# Nested sampling: where do the volumes $e^{-i/K}$ and the error $\sqrt{H/K}$ come from?

## Question

I am trying to understand nested sampling as a way to compute a classical configurational partition function. One keeps $K$ live points, repeatedly discards the one with the highest energy $E_i$, and replaces it by a random point of lower energy. The recipe then assigns the volume fraction $X_i=e^{-i/K}$ to the $i$-th discarded energy and forms

$$Z(\beta)\approx\sum_i (X_{i-1}-X_i)\,e^{-\beta E_i}.$$

The error of $\ln Z$ is supposed to be $\sqrt{H/K}$, with $H$ a relative entropy, and the run is supposed to take about $KH$ iterations.

No volume is measured at any stage, so how can $X_i$ be assigned without knowing the potential? Why should an entropy set the error? Which of these statements are equalities, and what conditions do the others need? I would like a derivation, and a check on a case where $X(E)$ is known in closed form, such as a $d$-dimensional harmonic well in a box.

## Answer

The volumes can be assigned because the probability law of the compression does not depend on the potential. From that law, the mean and variance of the estimated $Z$ follow as one-dimensional integrals for every $K\ge2$. The rules $\sqrt{H/K}$ and $KH$ are leading terms. They apply in the limit of large $K$ at fixed potential and temperature, provided $H$ is large compared with both 1 and the spread of $\ln X$ in the Boltzmann distribution.

### 1. Premises and conventions

**P1.** The configurations $x$ fill a region of finite volume $V$, and the prior is the uniform density $1/V$ on it. The potential energy $U(x)$ is measured from its infimum, so $U\ge0$. At a fixed $\beta=1/k_BT>0$ we want

$$Z=\frac1V\int e^{-\beta U(x)}\,dx. \tag{1}$$

With this normalisation $0<Z\le1$, and the configurational integral is $VZ$.

**P2.** Let $X(E)$ be the fraction of the volume in which $U<E$. It is continuous and rises strictly from $X(0)=0$ to $X(E_{\max})=1$, where $E_{\max}$ may be infinite. Above $E_{\max}$ it equals 1. Continuity means that ties between energies have probability zero.

**P3.** The run starts with $K\ge2$ independent points drawn from the prior. At iteration $i=1,2,\dots$ the highest live energy is recorded as $E_i$ and its point is removed. The replacement is drawn from the prior restricted to $U<E_i$ and, given $E_i$, is independent of all earlier draws.

Logarithms are natural. I call $s=-\ln X$ the *depth*, and write $s(E)$ for the depth of an energy and $E(s)$ for the inverse function. The true volume fraction at iteration $i$ is $X_i=X(E_i)$, with $X_0=1$, and its depth is $s_i$. Angle brackets denote averages over repeated runs, and a bar denotes a Boltzmann average.

### 2. The law of the compression

Give each configuration the label $\xi=X(U(x))$. By P2, for each $v$ between 0 and 1 there is one energy $E_v$ with $X(E_v)=v$, and the event $\xi<v$ is the event $U<E_v$. Its prior probability is $v$. So $\xi$ is uniform on $(0,1)$ whatever the potential, and ordering points by energy is the same as ordering them by label. Restricting the prior to $U<E_i$ makes the label uniform on $(0,X_i)$.

Suppose that before iteration $i$ the $K$ live labels, divided by $X_{i-1}$, are independent, uniform on $(0,1)$ and independent of the energies recorded so far. By P3 this is true for $i=1$. The shrinkage factor $t_i=X_i/X_{i-1}$ is the largest of these $K$ numbers. It lies below $t$ when all $K$ of them do, which has probability $t^K$. Differentiating gives its density,

$$f(t)=K\,t^{K-1},\qquad 0<t<1. \tag{2}$$

To continue the induction we need the law of the survivors. Any of the $K$ points can be the largest. The joint density of the largest value $t$ and the $K-1$ other values is therefore $K$, on the region where the others lie in $(0,t)$. Dividing by (2) leaves the conditional density $t^{-(K-1)}$, which describes $K-1$ independent uniform variables on $(0,t)$. After division by $t$ they are uniform on $(0,1)$, with a law that no longer contains $t$. The replacement has the same law by P3. The supposition thus holds for iteration $i+1$, and **all the $t_i$ are independent with density (2)**.

Now put $\tau=-\ln t$. Since $|dt/d\tau|=e^{-\tau}$, the density of $\tau$ is $Ke^{-K\tau}$, and

$$\langle\tau\rangle=\int_0^\infty\tau\,Ke^{-K\tau}d\tau=\frac1K,\qquad \langle\tau^2\rangle=\frac2{K^2},\qquad \operatorname{var}\tau=\frac1{K^2}.$$

The depth $s_i=-\ln X_i=\tau_1+\dots+\tau_i$ is a sum of independent steps, so means and variances add:

$$\boxed{\langle\ln X_i\rangle=-\frac iK,\qquad \operatorname{var}(\ln X_i)=\frac{i}{K^2}.} \tag{3}$$

The value $e^{-i/K}$ is therefore the geometric mean of the random variable $X_i$. Its arithmetic mean is $\langle t\rangle^i=[K/(K+1)]^i$.

Two further consequences will be needed. First, convolving $i$ exponential densities gives the density of $s_i$,

$$f_i(s)=\frac{K^i s^{i-1}e^{-Ks}}{(i-1)!}. \tag{4}$$

Second, points separated by independent exponential gaps form a Poisson process, here of rate $K$ on the depth axis. The number $N(s)$ of recorded depths below $s$ is Poisson distributed with mean $Ks$, and the counts in disjoint intervals are independent.

### 3. From volumes to the partition function

Because $\xi$ is uniform under the prior, the depth has the prior density $e^{-s}$. Equation (1) becomes

$$Z=\int_0^\infty e^{-s}e^{-\beta E(s)}\,ds.$$

The Boltzmann density of the depth, and the Boltzmann probability of lying deeper than $s$, are

$$p(s)=\frac{e^{-s}e^{-\beta E(s)}}{Z},\qquad P(s)=\int_s^\infty p(r)\,dr. \tag{5}$$

A run cuts configuration space into shells. Shell $i$ has prior weight $X_{i-1}-X_i$ and contains the energies between $E_i$ and $E_{i-1}$, with $E_0=E_{\max}$. By the law of large numbers $s_i\to\infty$ with probability one, so the shells exhaust the volume. Bounding the Boltzmann factor in each shell gives

$$\sum_{i\ge1}(X_{i-1}-X_i)\,e^{-\beta E_{i-1}}\le Z\le\sum_{i\ge1}(X_{i-1}-X_i)\,e^{-\beta E_i}.$$

The sum in the question is thus an upper Riemann sum when the true volumes are inserted. A run supplies the $E_i$ but not the $X_i$, so we replace $X_i$ by $q^i$, with a fixed number $0<q<1$, and define the estimator

$$\hat Z=\sum_{i\ge1}\left(q^{i-1}-q^i\right)e^{-\beta E_i}. \tag{6}$$

Equation (3) suggests $q=e^{-1/K}$, but I leave $q$ open for now. The procedure P3 does not involve $\beta$, so one list of energies gives $\hat Z$ at every temperature. The sum is taken to infinity until section 7, which treats its truncation.

To find the statistics of (6), write each Boltzmann factor as

$$e^{-\beta E_i}=\int_{E_i}^\infty\beta e^{-\beta E}\,dE$$

and exchange sum and integral, which is allowed because all terms are non-negative. At a given $E$, the contributing terms are those with $E_i\le E$, that is, those with $i>N(s(E))$. Their weights telescope to $q^{N(s(E))}$. The same representation of $e^{-\beta U}$ in (1) collects the volume fraction with $U<E$. Hence

$$\hat Z=\int_0^\infty\beta e^{-\beta E}\,q^{N(s(E))}\,dE,\qquad Z=\int_0^\infty\beta e^{-\beta E}\,X(E)\,dE. \tag{7}$$

The estimator is the true integral with $X=e^{-s}$ replaced by the random staircase $q^{N(s)}$. Both the finite width of the shells and the uncertainty of their volumes are contained in this one replacement.

### 4. The mean of the estimator

Summing over the Poisson distribution gives

$$\langle q^{N(s)}\rangle=\sum_{n\ge0}e^{-Ks}\frac{(Ksq)^n}{n!}=e^{-Ks(1-q)}=X\,e^{\varepsilon s},\qquad \varepsilon=1-K(1-q). \tag{8}$$

The choice $q=1-1/K$ makes $\varepsilon=0$. The staircase then has mean $X$ at every energy, and (7) gives

$$\langle\hat Z\rangle=Z\qquad\text{for } q=1-\frac1K. \tag{9}$$

For other values of $q$, and for the variance, we need the part of the second integral in (7) that lies deeper than $r$:

$$G(r)=\frac1Z\int_0^{E(r)}\beta e^{-\beta E}X(E)\,dE.$$

Integrate by parts. The boundary term is $-e^{-\beta E(r)}e^{-r}/Z=-p(r)$. The remaining integral, $Z^{-1}\int e^{-\beta E}\,dX$ over $0<X<e^{-r}$, is $P(r)$. So

$$G(r)=P(r)-p(r). \tag{10}$$

The definition shows that $G\ge0$, and $e^{-\beta E}\le1$ in (5) bounds $P$. Together they give

$$p\le P\le1,\qquad 0\le G(r)\le P(r)\le\frac{e^{-r}}{Z}. \tag{11}$$

Now insert (8) into (7) and use $e^{\varepsilon s}-1=\varepsilon\int_0^s e^{\varepsilon r}dr$. Exchanging the integrals over $E$ and $r$ restricts the energy to $E<E(r)$, which produces $G$:

$$\frac{\langle\hat Z\rangle}{Z}-1=\varepsilon\int_0^\infty e^{\varepsilon r}G(r)\,dr. \tag{12}$$

For $q=e^{-1/K}$, expanding the exponential gives $\varepsilon=\frac{1}{2}K^{-1}+O(K^{-2})$. Also $\int_0^\infty P\,dr=\bar s$, the Boltzmann mean of the depth, so $\int_0^\infty G\,dr=\bar s-1$. The assignment $X_i=e^{-i/K}$ therefore overestimates $Z$ on average, by the fraction $\frac{1}{2}(\bar s-1)/K+O(K^{-2})$.

### 5. The variance of the estimator

Take two depths $s\le s'$, with volume fractions $X$ and $X'$. Then $N(s')=N(s)+M$, where $M$ is independent of $N(s)$ and Poisson distributed with mean $K(s'-s)$. Applying the sum in (8) to each factor gives

$$\langle q^{N(s)}q^{N(s')}\rangle=\langle (q^2)^{N(s)}\rangle\langle q^{M}\rangle=e^{-Ks(1-q^2)}\,e^{-K(s'-s)(1-q)}.$$

The product of the two means is $e^{-K(s+s')(1-q)}$. The ratio of these two expressions has the exponent $Ks\,[2(1-q)-(1-q^2)]=Ks(1-q)^2$. For either order of the depths, with $m=\min(s,s')$,

$$\operatorname{cov}\left(q^{N(s)},q^{N(s')}\right)=(XX')^{1-\varepsilon}\left[e^{K(1-q)^2m}-1\right]. \tag{13}$$

The smaller depth appears because the two counts share all the steps made up to that depth.

Set $q=1-1/K$, so that $\varepsilon=0$ and $K(1-q)^2=1/K$. By (7),

$$\operatorname{var}\hat Z=\int_0^\infty\!\!\int_0^\infty\beta^2e^{-\beta(E+E')}\,XX'\left(e^{m/K}-1\right)dE\,dE'.$$

Write $e^{m/K}-1=K^{-1}\int_0^m e^{r/K}dr$. The condition $r<m$ means that both $E<E(r)$ and $E'<E(r)$. At fixed $r$ the double integral therefore splits into two equal factors $ZG(r)$, and

$$\boxed{\frac{\operatorname{var}\hat Z}{Z^2}=\frac1K\int_0^\infty e^{r/K}\,G(r)^2\,dr.} \tag{14}$$

This holds for every $K\ge2$, and the integral is finite by (11). The same exponential bound allows us to expand $e^{r/K}$ under the integral. At fixed potential and temperature,

$$\frac{\operatorname{var}\hat Z}{Z^2}=\frac AK+O(K^{-2}),\qquad A=\int_0^\infty G(r)^2\,dr. \tag{15}$$

For $q=e^{-1/K}$ we have $\varepsilon\to0$ and $K(1-q)^2=1/K+O(K^{-2})$ in (13), so the leading term $A/K$ is the same. Its bias (12) is of order $1/K$ and falls faster than the standard deviation, which is of order $K^{-1/2}$.

Finally let $\delta=\hat Z/Z-1$. By Chebyshev's inequality $\delta$ is of order $K^{-1/2}$ in probability. Since $\ln\hat Z-\ln Z=\ln(1+\delta)=\delta+O(\delta^2)$, the standard error of $\ln\hat Z$ to first order in $\delta$ is

$$\Delta\ln Z=\sqrt{A/K}. \tag{16}$$

Equation (16) is the leading term for large $K$ at fixed potential and temperature.

### 6. Why the relative entropy appears

The Boltzmann density is $\rho=e^{-\beta U}/(VZ)$ and the prior density is $\rho_0=1/V$. The relative entropy of the first with respect to the second is

$$H=\int\rho\ln\frac{\rho}{\rho_0}\,dx=-\beta\bar U-\ln Z. \tag{17}$$

By (5), the ratio $\rho/\rho_0=e^{-\beta E(s)}/Z$ equals $p(s)\,e^{s}$. Averaging its logarithm with the density $p$ gives

$$H=\bar s-h,\qquad h=-\int_0^\infty p\ln p\,ds. \tag{18}$$

So $H$ is the mean depth of the Boltzmann distribution, less the differential entropy $h$ of that depth.

To connect this with $A$, square (10):

$$A=\int_0^\infty P^2\,ds-2\int_0^\infty Pp\,ds+\int_0^\infty p^2\,ds.$$

Since $p=-dP/ds$, and $P$ falls from 1 to 0, we have $2\int Pp\,ds=1$. For the first term, let $s$ and $s'$ be two independent depths drawn from $p$. Then $P(r)^2$ is the probability that both exceed $r$, so $\int P^2dr$ is the mean of $\min(s,s')$. The identity $\min(s,s')=\tfrac12(s+s')-\tfrac12|s-s'|$ turns this into $\bar s-D$, where

$$D=\tfrac12\,\overline{|s-s'|}=\int_0^\infty P(1-P)\,ds.$$

Writing $C=\int_0^\infty p^2ds$ and eliminating $\bar s$ with (18), we obtain

$$\boxed{A=H+h-D-1+C.} \tag{19}$$

The terms $h$, $D$ and $C$ are unchanged when $p$ is shifted along the depth axis. They depend on the shape of the distribution, while its position enters through $H$.

Let $\sigma$ be the standard deviation of the depth under $p$. The three shape terms are bounded as follows.

- By (11), $p\le1$, so $h\ge0$. The Gaussian has the largest differential entropy at given variance, so $h\le\tfrac12\ln(2\pi e\sigma^2)$.
- The mean of $(s-s')^2$ is $2\sigma^2$, so the Cauchy–Schwarz inequality gives $0\le D\le\sigma/\sqrt2$.
- By (11), $p\le P$, so $0\le C\le\int Pp\,ds=\tfrac12$.

Inserting these in (19) gives

$$-1-\frac{\sigma}{\sqrt2}\le A-H\le\tfrac12\ln(2\pi\sigma^2). \tag{20}$$

Hence $A/H\to1$ when $H/(1+\sigma)\to\infty$. With the limit of large $K$ taken first, at fixed potential and temperature, (16) becomes

$$\boxed{\Delta\ln Z\simeq\sqrt{H/K}\qquad\text{for } K\to\infty \text{ and } H\gg1+\sigma.} \tag{21}$$

Equation (3) at $i=KH$ gives the same value, $\sqrt{i}/K=\sqrt{H/K}$. Under these conditions the error of $\ln Z$ is the uncertainty in $\ln X$ accumulated on the way down to the depth where the Boltzmann weight lies.

### 7. The number of iterations

Keep $q=1-1/K$, so that the weight of term $i$ in (6) is $q^{i-1}/K$, and put $\lambda=Kq=K-1$. Let $c_i$ be the mean of that term divided by $Z$. Averaging with the density (4), and using $e^{-Ks}=e^{-\lambda s}e^{-s}$,

$$c_i=\frac{q^{i-1}}{KZ}\int_0^\infty f_i(s)\,e^{-\beta E(s)}\,ds=\int_0^\infty p(s)\,e^{-\lambda s}\frac{(\lambda s)^{i-1}}{(i-1)!}\,ds. \tag{22}$$

The $c_i$ add up to 1, in agreement with (9), so they form a probability distribution over the iteration number. Equation (22) says how to sample it: draw $s$ from $p$, then draw $i-1$ from a Poisson distribution of mean $\lambda s$. The laws of total expectation and total variance give its mean $i_*$ and standard deviation $w$:

$$i_*=1+\lambda\bar s=1+(K-1)(H+h),\qquad w^2=\lambda\bar s+\lambda^2\sigma^2. \tag{23}$$

A sum stopped after $n$ terms omits on average the fraction $F(n)=\sum_{i>n}c_i$ of $Z$. The Poisson probability of at least $n$ events up to depth $s$ equals the probability that the $n$-th event occurs before $s$. That event has the density (4) with $\lambda$ in place of $K$. Exchanging the two integrations gives

$$F(n)=\int_0^\infty\frac{\lambda^nr^{n-1}e^{-\lambda r}}{(n-1)!}\,P(r)\,dr. \tag{24}$$

Cantelli's one-sided inequality applies to any distribution of finite variance. For $k>0$ it gives

$$F(n)\le\frac1{1+k^2}\quad\text{if } n\ge i_*+kw,\qquad 1-F(n)\le\frac1{1+k^2}\quad\text{if } n\le i_*-kw.$$

Collecting any fixed fraction of $Z$ therefore takes $i_*$ iterations, to within a fixed multiple of $w$. Under the conditions of (21), equation (23) and the bounds on $h$ give $i_*/(KH)\to1$ and $w/(KH)\to0$. So

$$\boxed{n\simeq KH} \tag{25}$$

to leading order. This locates the dominant terms of the sum, and a run has to continue past them by a multiple of $w$. Combining (21) and (25), a sufficiently small statistical error $\Delta$ in $\ln Z$ requires $K\simeq H/\Delta^2$ live points, and the dominant terms then lie near iteration $i_*\simeq H^2/\Delta^2$. To keep the mean omitted fraction below $\Delta$ as well, the run must continue until $F(n)<\Delta$.

There is also a stopping rule that needs no knowledge of $H$ or $\sigma$. Since $E_i\ge0$, the terms beyond $n$ add up to at most $q^n$ in each run. If we stop as soon as $q^n\le\eta\hat Z_n$, where $\hat Z_n$ is the partial sum and $\eta$ a tolerance, the omitted part is at most $\eta\hat Z_n$. To estimate the length of such a run, replace $\hat Z_n$ by $Z$, then use (17) and $\ln q\simeq-1/K$:

$$n_{\rm stop}\simeq\frac{\ln(\eta Z)}{\ln q}\simeq K\left(H+\beta\bar U+\ln\frac1\eta\right). \tag{26}$$

### 8. A harmonic well in a box

Take $U=\tfrac12\kappa|x|^2$ in $d$ dimensions, inside a hard spherical box of radius $R$ centred on the minimum. Then $E_{\max}=\tfrac12\kappa R^2$. The region $U<E$ is a ball of radius $\sqrt{2E/\kappa}$, whose volume scales as the $d$-th power of the radius. With $a=d/2$,

$$X(E)=\left(\frac{E}{E_{\max}}\right)^{a},\qquad E(s)=E_{\max}\,e^{-s/a},$$

for $0\le E\le E_{\max}$, which satisfies P2. Define $b=\beta E_{\max}$ and $y=\beta E(s)=b\,e^{-s/a}$, and let $\gamma(a,y)=\int_0^yv^{a-1}e^{-v}dv$ be the lower incomplete gamma function. Substituting $X=(y/b)^a$ in the integrals of sections 3 and 4 gives

$$Z=\frac{a\,\gamma(a,b)}{b^a},\qquad \beta\bar U=\frac{\gamma(a+1,b)}{\gamma(a,b)},$$

$$p=\frac{y^ae^{-y}}{a\,\gamma(a,b)},\qquad P=\frac{\gamma(a,y)}{\gamma(a,b)},\qquad G=\frac{\gamma(a+1,y)}{a\,\gamma(a,b)}.$$

For $b\to\infty$ at fixed $a$, the variable $y$ follows a gamma distribution of shape $a$. Its mean is $a$, and the variance of $\ln y$ is the trigamma function $\psi'(a)$. Since $s=a\ln(b/y)$,

$$H\simeq a\ln b-a-\ln\Gamma(a+1),\qquad \sigma^2\simeq a^2\psi'(a).$$

For $1\ll a\ll b$, Stirling's formula reduces these to $H\simeq a\ln(b/a)-\tfrac12\ln(2\pi a)$ and $\sigma\simeq\sqrt a$. At fixed $b/a$, the entropy $H$ grows in proportion to $d$ and the spread $\sigma$ in proportion to $\sqrt d$. The condition $H\gg1+\sigma$ is therefore met in high dimension, and at a fixed small statistical error the number of iterations needed to reach the dominant terms grows as $d^2$.

For the numbers, take a model with the assumed parameters $d$ = 60, $\kappa$ = 1 eV/Å$^2$ and $R$ = 5 Å. Run it with $K$ = 1000 live points and evaluate it at $T$ = 300 K. Then $E_{\max}$ = 12.5 eV and $b$ = 483.5. The incomplete gamma functions and quadrature over $s$ give:

| Quantity | Value |
|---|---|
| $\ln Z$ | -110.77 |
| $\beta\bar U$ | 30.00 |
| $H$, from (17) | 80.77 |
| Mean depth $\bar s$ | 83.90 |
| Spread $\sigma$ | 5.52 |
| $h$ | 3.13 |
| $D$ | 3.11 |
| $C$ | 0.05 |
| $A$, from (15) | 79.84 |

**Error.** The difference $A-H$ is -0.94. It agrees with (19) and lies between the bounds (20), which are -4.91 and 2.63. The rule $\sqrt{H/K}$ gives 0.284, within one per cent of the first-order error $\sqrt{A/K}$ = 0.283. The finite-$K$ formula (14) gives a relative standard deviation of $\hat Z$ of 0.288. With $q=e^{-1/K}$ in place of $1-1/K$, the relative bias (12) would be 0.042, smaller than this statistical error.

The integrand $G(s)^2$ of (15) is plotted against the depth, together with $P(s)$ and $p(s)$, for this well with $d$ = 60 and $b$ = 483.5. It stays close to 1 until the Boltzmann weight is reached, then falls to zero over a few times $\sigma$ = 5.52. Its area $A$ = 79.84 is therefore nearly that of a unit step ending at $H$ = 80.77, which is why the relative entropy sets the error.

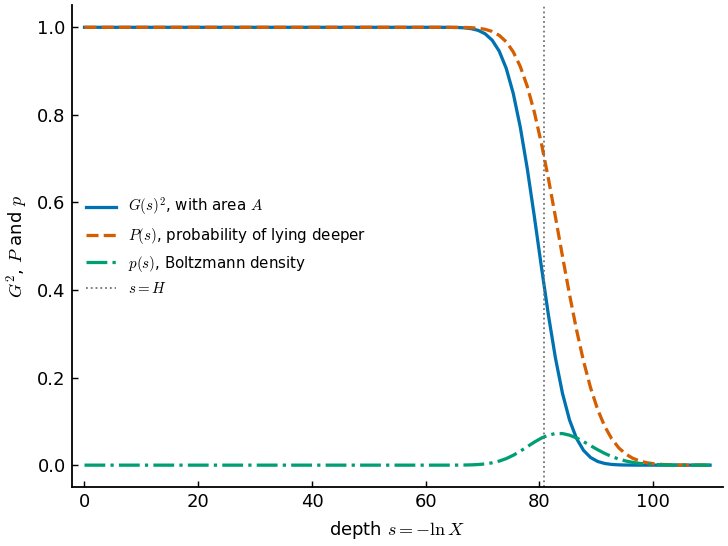

**Length of the run.** The rule (25) gives $KH$ = 80774 iterations. By (23), the contributions to $Z$ are centred at $i_*$ = 8.38 × 10⁴ with a spread $w$ = 5530. Stopping at $KH$ would omit on average the fraction $F$ = 0.70 of $Z$, more than half of it. Continuing to $i_*+4w$ = 1.06 × 10⁵ iterations lowers the omitted fraction to 1.6 × 10⁻⁴. The stopping rule with tolerance $\eta$ = 0.001 ends the run, according to (26), after about 1.18 × 10⁵ iterations, which is 1.46 times $KH$.